Dear colleague,

In a symmetric junction of two ideal half-metals at zero temperature, with elastic, spin-conserving tunnelling, no current flows in the antiparallel state until the bias reaches

$$e|V|=\min(E_c-E_F,\;E_F-E_v),$$

where $E_v$ and $E_c$ bound the minority-spin gap and $E_F$ is the Fermi level. I shall prove that the current vanishes below this value, state the condition under which it starts there, and then solve a planar junction that meets the condition, so that you have a current–voltage curve as well as a threshold.

**Premises and conventions**

1. The electrodes are identical semi-infinite crystals of independent electrons, magnetised along or against one common axis. The labels $\uparrow$ and $\downarrow$ give the spin along that fixed axis. The labels majority ($+$) and minority ($-$) refer to each electrode's own magnetisation.
2. Each electrode is an ideal half-metal. It has majority states at $E_F$. It has no minority states between $E_v$ and $E_c$, with $E_v<E_F<E_c$, and it has minority bands immediately outside this interval.
3. Each electrode stays in equilibrium at zero temperature, and its bands shift rigidly with its chemical potential. The whole voltage drops across the barrier region.
4. The barrier region acts as a static potential that does not couple the two spins. An electron therefore keeps its energy and its spin in crossing.
5. The barrier is nonmagnetic, and reflection in its midplane exchanges the two sides of the unbiased junction.

I write the distances from the Fermi level to the two gap edges, and the smaller of them, as

$$\Delta_c=E_c-E_F,\qquad \Delta_v=E_F-E_v,\qquad \Delta=\min(\Delta_c,\Delta_v).$$

With $e>0$, the bias is defined by $u=eV=\mu_L-\mu_R$, where $\mu_L$ and $\mu_R$ are the left and right chemical potentials. The current $I$ is positive when electrons pass from left to right. I measure the energy $E$ of an electron from $\mu_R$, and take $u>0$ until the last step of the proof.

Let $N_\pm(\eta)$ count the majority or minority modes that propagate in one direction in an electrode, at an energy $\eta$ above that electrode's own Fermi level. Premise 2 gives

$$N_-(\eta)=0\qquad\text{for}\qquad -\Delta_v<\eta<\Delta_c. \tag{1}$$

By premise 3, an electron of energy $E$ has $\eta=E-u$ on the left and $\eta=E$ on the right.

**The current and a bound on the transmission**

Premises 1, 3 and 4 are the conditions of the Landauer formula, with each spin as a separate channel. At zero temperature the difference of the two Fermi functions is 1 for $0<E<u$ and 0 outside, so

$$I=\frac{e}{h}\sum_{s=\uparrow,\downarrow}\int_0^u \mathcal T_s(E,u)\,dE,\qquad \mathcal T_s=\operatorname{Tr}\,t_s^\dagger t_s. \tag{2}$$

Here $t_s$ is the matrix of flux-normalised transmission amplitudes from the $N_{L,s}$ incoming modes on the left to the $N_{R,s}$ outgoing modes on the right.

If $r_s$ is the reflection matrix, conservation of flux requires $r_s^\dagger r_s+t_s^\dagger t_s=1$. Every eigenvalue of $t_s^\dagger t_s$ thus lies between 0 and 1. The number of nonzero eigenvalues is the rank of $t_s$, which cannot exceed either dimension of that matrix. Hence

$$0\le \mathcal T_s\le\min(N_{L,s},\,N_{R,s}). \tag{3}$$

A spin channel carries nothing at an energy where either electrode lacks a propagating mode of that spin. The height, width and shape of the barrier have not entered this bound.

**The antiparallel state**

Let $\uparrow$ be the majority spin on the left, and therefore the minority spin on the right. For this channel,

$$N_{L,\uparrow}=N_+(E-u),\qquad N_{R,\uparrow}=N_-(E).$$

Inside the window $0<E<u$ the argument of $N_-$ is positive, so the minority valence band on the right is out of reach. By (1) and (3), transmission requires $E\ge\Delta_c$. The available energies run from $\Delta_c$ to $u$, an interval of nonzero length when $u>\Delta_c$. In this process a majority electron from the left enters the empty minority conduction band on the right.

For the other spin,

$$N_{L,\downarrow}=N_-(E-u),\qquad N_{R,\downarrow}=N_+(E).$$

Now the argument of $N_-$ is negative throughout the window, and transmission requires $E-u\le-\Delta_v$. The available energies run from 0 to $u-\Delta_v$, an interval of nonzero length when $u>\Delta_v$. In this process an electron leaves the filled minority valence band on the left for an empty majority state on the right.

With $\Theta$ the unit step function, (2) becomes

$$I_{AP}=\frac{e}{h}\left[\Theta(u-\Delta_c)\int_{\Delta_c}^{u}\mathcal T_\uparrow\,dE+\Theta(u-\Delta_v)\int_0^{u-\Delta_v}\mathcal T_\downarrow\,dE\right]. \tag{4}$$

Both terms vanish for $u\le\Delta$. Both are non-negative, so above $\Delta$ they cannot cancel. The current therefore starts at $u=\Delta$ provided that, for biases just above $\Delta$, the transmission is positive on the newly opened interval. I call this the edge condition: the barrier must connect the states at the nearer gap edge to majority states of the other electrode.

To reverse the bias, reflect the junction in its midplane. This changes the signs of $V$ and $I$ and exchanges the two magnetisations. Exchanging the names $\uparrow$ and $\downarrow$ then restores the original magnetic state, and by premise 5 leaves the barrier unchanged. Thus $I_{AP}(-V)=-I_{AP}(V)$. Under premises 1 to 5 we have

$$\boxed{\,I_{AP}=0\quad\text{for}\quad |V|\le V_{\rm th},\qquad eV_{\rm th}=\min(E_c-E_F,\;E_F-E_v)\,} \tag{5}$$

and under the edge condition the current starts at $V_{\rm th}$.

Since $\Delta_c+\Delta_v=E_c-E_v$, the threshold energy is at most half the gap, and it equals half the gap when $E_F$ lies at midgap. It is the same for both polarities, so reversing the bias will not tell you which edge sets it.

**The parallel state**

Here the majority channel joins $N_+(E-u)$ to $N_+(E)$, and (3) imposes no threshold on it. The minority channel joins $N_-(E-u)$ to $N_-(E)$. It needs both $E\ge\Delta_c$ and $E\le u-\Delta_v$, and so stays closed until $u$ exceeds the full gap $\Delta_c+\Delta_v$. Wherever the parallel current $I_P$ is nonzero, (5) gives

$$\frac{I_P-I_{AP}}{I_P}=1\qquad\text{for}\qquad 0<|V|\le V_{\rm th}.$$

**A planar junction that meets the edge condition**

Take $\Delta_c<\Delta_v$ and $0<u<\Delta_v$. The $\downarrow$ channel is then closed in both magnetic states, and the minority valence band needs no further description.

Let the majority band and the minority conduction band be parabolic, with a common mass $m$ and with minima at zero wave vector, at $\eta=-W$ and $\eta=\Delta_c$ respectively. The barrier fills $0<x<d$ and has the same mass. Its band edge is flat and lies a height $U$ above the mean of the two chemical potentials, so that in this model half the voltage drops at each interface. I also require $u<W$ and $u<2U$.

The wave vector $\mathbf k_\parallel$ along the interfaces is conserved, and the motion along $x$ has the energy $\zeta=E-\hbar^2k_\parallel^2/2m$. The wave numbers $k_1$ on the left and $k_2$ on the right, and the decay constant $\kappa$ in the barrier, obey

$$\frac{\hbar^2k_1^2}{2m}=\zeta-u+W,\qquad \frac{\hbar^2k_2^2}{2m}=\zeta-\zeta_0,\qquad \frac{\hbar^2\kappa^2}{2m}=U+\frac u2-\zeta,$$

with $\zeta_0=\Delta_c$ in the antiparallel state and $\zeta_0=-W$ in the parallel state. Because $\zeta\le u<2U$, the constant $\kappa$ is real.

Write the wave as $\exp(ik_1x)+r\exp(-ik_1x)$ on the left and $\tau\exp[ik_2(x-d)]$ on the right. Continuity of $\psi$ and $\psi'$ at $x=d$ fixes the solution inside the barrier:

$$\psi(x)=\tau\left[\cosh\kappa(x-d)+\frac{ik_2}{\kappa}\sinh\kappa(x-d)\right].$$

At $x=0$ the same conditions read $1+r=\psi(0)$ and $ik_1(1-r)=\psi'(0)$. Eliminating $r$ gives

$$\frac{2k_1}{\tau}=(k_1+k_2)\cosh\kappa d+i\left(\kappa-\frac{k_1k_2}{\kappa}\right)\sinh\kappa d.$$

The transmission probability is the flux ratio $D=(k_2/k_1)|\tau|^2$. With $\cosh^2\kappa d=1+\sinh^2\kappa d$ it becomes

$$D(\zeta)=\frac{4k_1k_2\kappa^2}{\kappa^2(k_1+k_2)^2+(\kappa^2+k_1^2)(\kappa^2+k_2^2)\sinh^2\kappa d}. \tag{6}$$

In the antiparallel state $k_1$ and $k_2$ are real and positive for every $\zeta$ between $\Delta_c$ and $u$. There $D>0$, and the edge condition holds.

Per unit area, the trace in (2) is $\int D\,d^2k_\parallel/(2\pi)^2$. At fixed $E$ this equals $(m/2\pi\hbar^2)\int D\,d\zeta$, with $\zeta$ running from the higher of the two band minima up to $E$. Exchanging the order of the $E$ and $\zeta$ integrals gives the current density for $u>\Delta_c$:

$$J_{AP}=K\int_{\Delta_c}^{u}dE\int_{\Delta_c}^{E}D\,d\zeta=K\int_{\Delta_c}^{u}(u-\zeta)\,D\,d\zeta,\qquad K=\frac{em}{4\pi^2\hbar^3}. \tag{7}$$

In the parallel state the higher band minimum is the left one, at $u-W<0$. A negative $\zeta$ contributes for all $E$ in the window, and a positive $\zeta$ for $\zeta<E<u$. Therefore

$$J_P=K\left[u\int_{u-W}^{0}D\,d\zeta+\int_0^u(u-\zeta)\,D\,d\zeta\right]. \tag{8}$$

**The shape of the onset**

Put $\delta=u-\Delta_c$ and $y=\zeta-\Delta_c$, so that $0<y<\delta$ in (7). As $\delta\to0$, the wave number $k_2=\sqrt{2my}/\hbar$ tends to zero, while $k_1\to\sqrt{2mW}/\hbar$ and $\kappa\to\kappa_0=\sqrt{2mB}/\hbar$, where $B=U-\Delta_c/2$. Equation (6) then gives $D/\sqrt y\to C$, with

$$C=\frac{4\sqrt W}{W+(W+B)\sinh^2\kappa_0d}.$$

The remaining integral is $\int_0^\delta(\delta-y)\sqrt y\,dy=\left(\tfrac23-\tfrac25\right)\delta^{5/2}$, so

$$J_{AP}\simeq\frac{4}{15}\,KC\,(eV-\Delta_c)^{5/2}, \tag{9}$$

in the sense that the ratio of the two sides tends to 1 at threshold. In this model the current leaves zero with zero slope. If you plot $J_{AP}^{2/5}$ against $V$, the curve starts as a straight line from $V_{\rm th}$.

**Numerical illustration**

Consider (La,Sr)MnO$_3$/SrTiO$_3$/(La,Sr)MnO$_3$ in the half-metallic limit, described by this planar model. I take a barrier of 5 unit cells and set its thickness with the compiled room-temperature lattice constant of SrTiO$_3$, 3.905 Å (Zhang 2017), which gives $d=$ 1.95 nm.

The other parameters are assumed: $\Delta_c=$ 0.3 eV, $\Delta_v=$ 0.6 eV, $W=$ 1.5 eV, $U=$ 1.0 eV, and $m/m_e=$ 1, where $m_e$ is the free-electron mass. The results are therefore those of the model and not of the materials.

Equation (5) gives $V_{\rm th}=$ 0.300 V, set by the conduction edge. The valence-edge channel stays closed up to 0.600 V, and the minority channel of the parallel state up to 0.900 V. With $\kappa_0d=$ 9.22, the onset law (9) reads $J_{AP}\simeq J_0\,(\delta/1\,\mathrm{eV})^{5/2}$, where $J_0=$ 176 A/cm². Numerical integration of (7) and (8) with the transmission (6) gives the following values, all at biases that satisfy $u<\Delta_v$, $u<W$ and $u<2U$.

| $V$ (V) | $J_P$ from (8) (A/cm²) | $J_{AP}$ from (5) or (7) (A/cm²) | Onset law (9) (A/cm²) |
|---|---|---|---|
| 0.10 | 0.707 | 0 | below threshold |
| 0.25 | 2.14 | 0 | below threshold |
| 0.32 | 3.14 | 0.00970 | 0.00994 |
| 0.40 | 4.74 | 0.505 | 0.556 |
| 0.50 | 7.85 | 2.76 | 3.14 |

The ratio $(J_P-J_{AP})/J_P$ of this junction equals 1 up to 0.300 V, and then falls to 0.997 at 0.32 V, to 0.893 at 0.40 V and to 0.648 at 0.50 V.

The plot below shows $J_P$, $J_{AP}$ and the onset law (9) for the same parameters, up to the bias of 0.600 V at which the valence-edge channel can open. The parallel current rises from zero bias, whereas the antiparallel current vanishes up to $V_{\rm th}=$ 0.300 V and then leaves zero with zero slope. You can see that the onset law follows $J_{AP}$ closely near threshold and lies somewhat above it at higher bias.

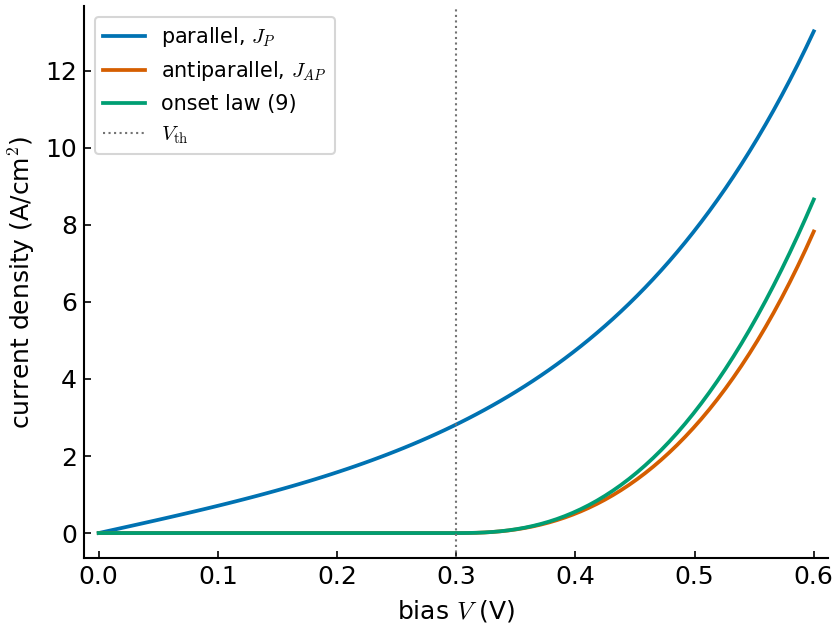

